## Worked problem: striped heating of a diamond substrate with a microchannel-cooled base

### Statement

A model diamond substrate has thickness $t$ = 300 µm and an assumed isotropic, constant thermal conductivity $k$ = 2000 W/(m K). Microchannels cool its base. They are represented by an assumed uniform coefficient $h$ = 10⁵ W/(m² K) to coolant at the uniform temperature $T_c$ = 300 K.

Parallel heater stripes of width $w$ = 2 mm repeat along $x$ with pitch $p$ = 10 mm. Each stripe delivers a uniform flux $q_s$ = 1000 W/cm² into the top face. Between the stripes that face is insulated. The pattern is periodic without end in $x$ and uniform in $y$, and the state is steady.

1. Find the surface temperature response $G(s)$ to a flux harmonic of lateral wavenumber $s$, and show that it falls as $s$ grows.
2. Find the wavelength at which the response is half of its value for uniform heating.
3. Find the surface temperature at the centre of a stripe and midway between two stripes. Compare the former with the estimate that omits lateral conduction.

### Solution

**1. The transfer function.** Let $z$ run from the heated face, $z=0$, to the cooled base, $z=t$, and let $\theta=T-T_c$. A flux $q\cos(sx)$ entering the top face, with $s>0$, calls for a field $\theta=f(z)\cos(sx)$. Laplace's equation and the two boundary conditions become

$$
f''=s^2f,\qquad -kf'(0)=q,\qquad -kf'(t)=hf(t).
$$

The general solution is $f=A\cosh[s(t-z)]+B\sinh[s(t-z)]$. At the base, $f(t)=A$ and $-kf'(t)=ksB$, so $B=hA/(ks)$. The condition at the top then gives

$$
A=\frac{q}{ks\sinh(st)+h\cosh(st)}.
$$

With $G(s)=f(0)/q$, division of numerator and denominator by $\cosh(st)$ yields

$$
\boxed{G(s)=\frac{1}{ks}\,\frac{ks+h\tanh(st)}{h+ks\tanh(st)}}
$$

Both $ks$ and $h$ have the unit W/(m² K), so $G$ has the unit m² K/W.

As $s\to0$, $\tanh(st)\to st$ and

$$
G(0)=\frac1h+\frac tk ,
$$

the series resistance per unit area for uniform heating. As $s\to\infty$, $\tanh(st)\to1$ and $ksG\to1$. The response at short wavelengths therefore tends to $1/(ks)$, which contains neither $t$ nor $h$.

To show that $G$ falls between these limits, take two wavenumbers $s_b>s_a>0$ and scale their profiles so that $f_a(0)=f_b(0)=1$. Then $f_a'(0)=-1/[kG(s_a)]$, and likewise for $b$. The differential equations give

$$
(f_af_b'-f_a'f_b)'=(s_b^2-s_a^2)f_af_b .
$$

Integrate from $0$ to $t$. The bracket vanishes at the base, where both profiles satisfy $f'=-hf/k$. Its value at the top supplies

$$
\frac1{G(s_b)}-\frac1{G(s_a)}=k(s_b^2-s_a^2)\int_0^t f_af_b\,dz .
$$

Both profiles are positive, since $A$ and $B$ have the same sign. The right side is therefore positive, and $G(s_b)<G(s_a)$.

**2. The half-response wavelength.** Define the dimensionless quantities $u=st$ and $\beta=ht/k$. In these variables

$$
G=\frac tk\,g(u),\qquad g(u)=\frac{u+\beta\tanh u}{u(\beta+u\tanh u)},\qquad g(0)=1+\frac1\beta .
$$

The data give $\beta$ = 0.0150. The two resistances are $1/h$ = 10 mm² K/W and $t/k$ = 0.150 mm² K/W, with the sum $G(0)$ = 10.15 mm² K/W.

Since $G$ falls continuously from $G(0)$ to zero, $g(u)=g(0)/2$ has one positive root. Its numerical value is $u_{1/2}$ = 0.123. The corresponding wavelength is

$$
\Lambda_{1/2}=\frac{2\pi t}{u_{1/2}},
$$

which equals 15.4 mm. The stripe pitch is shorter than this, so every harmonic of the pattern has a response below $G(0)/2$.

The surface temperature response $G$ is plotted against the wavelength $\Lambda=2\pi/s$, with $t$ = 300 µm, $k$ = 2000 W/(m K) and $h$ = 10⁵ W/(m² K) held fixed. It follows $1/(ks)$ at short wavelengths, passes through $G(0)/2$ at $\Lambda_{1/2}$ and levels off towards $G(0)$ at long wavelengths.

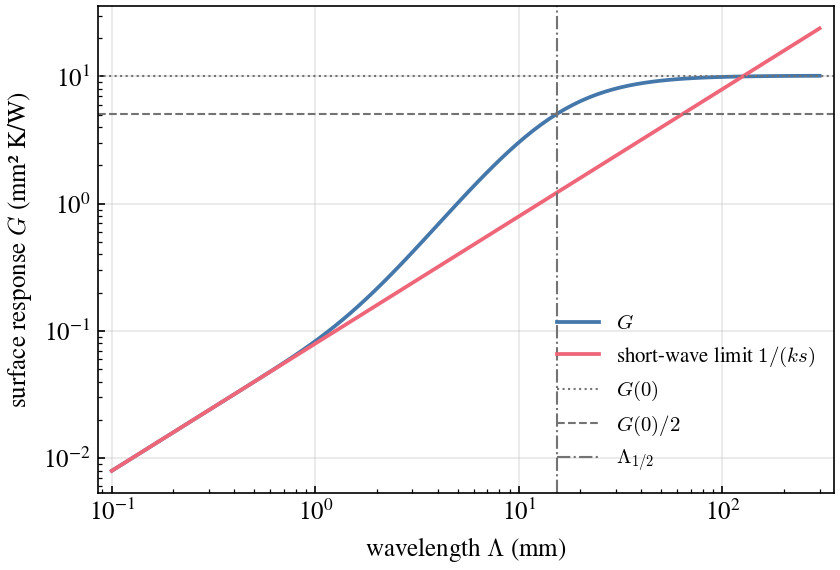

**3. The striped pattern.** Put $x=0$ at the centre of a stripe. The flux is even in $x$, and its Fourier series is

$$
q(x)=q_s\frac wp+\sum_{n=1}^{\infty}a_n\cos(s_nx),\qquad s_n=\frac{2\pi n}{p},
$$

$$
a_n=\frac2p\int_{-w/2}^{w/2}q_s\cos(s_nx)\,dx=\frac{2q_s}{\pi n}\sin\frac{\pi nw}{p}.
$$

The heat problem is linear, so each harmonic is multiplied by its own response:

$$
\theta(x,0)=q_s\frac wp\,G(0)+\sum_{n=1}^{\infty}a_nG(s_n)\cos(s_nx).
$$

The mean flux is 200 W/cm², and the mean surface rise is 20.3 K. The first four harmonics contribute as follows.

| $n$ | $s_n$ (1/mm) | $a_n$ (W/cm²) | $G(s_n)$ (mm² K/W) | $a_nG(s_n)$ (K) |
|---|---|---|---|---|
| 1 | 0.628 | 374 | 3.04 | 11.4 |
| 2 | 1.26 | 303 | 1.01 | 3.06 |
| 3 | 1.88 | 202 | 0.499 | 1.01 |
| 4 | 2.51 | 93.5 | 0.306 | 0.287 |

The sum is cut after $N$ = 400 harmonics. To bound the remainder, note that

$$
\frac{ks+h\tanh(st)}{h+ks\tanh(st)}\le\coth(st),
$$

because cross-multiplication reduces this inequality to $\tanh^2(st)\le1$. Hence $G(s)\le\coth(st)/(ks)$. With $|a_n|\le2q_s/(\pi n)$ and $\sum_{n>N}n^{-2}<1/N$, the omitted terms satisfy

$$
\left|\sum_{n>N}a_nG(s_n)\cos(s_nx)\right|<\frac{q_s\,p\,\coth(s_Nt)}{\pi^2kN}.
$$

The right side is 0.013 K.

At the stripe centre every cosine equals 1. Midway between stripes, at $x=p/2$, the cosines equal $(-1)^n$. The sums give

- stripe centre: $\theta$ = 35.7 K, hence $T$ = 335.7 K;
- midway between stripes: $\theta$ = 11.2 K, hence $T$ = 311.2 K.

The difference between the two positions is 24.5 K.

Without lateral conduction, the column beneath a stripe would carry the full flux $q_s$ to the base. Its surface rise would be

$$
\theta_{\rm col}=q_s\left(\frac1h+\frac tk\right),
$$

or 101.5 K. The rise at the stripe centre is 0.352 times this value. Lateral conduction leaves the mean surface rise at $q_s(w/p)G(0)$, since each cosine averages to zero over a pitch. Its effect is to reduce the harmonics, each by the factor $G(s_n)/G(0)$. For the first harmonic this factor is 0.299.

These temperatures are results of the model with the assumed $k$ and $h$.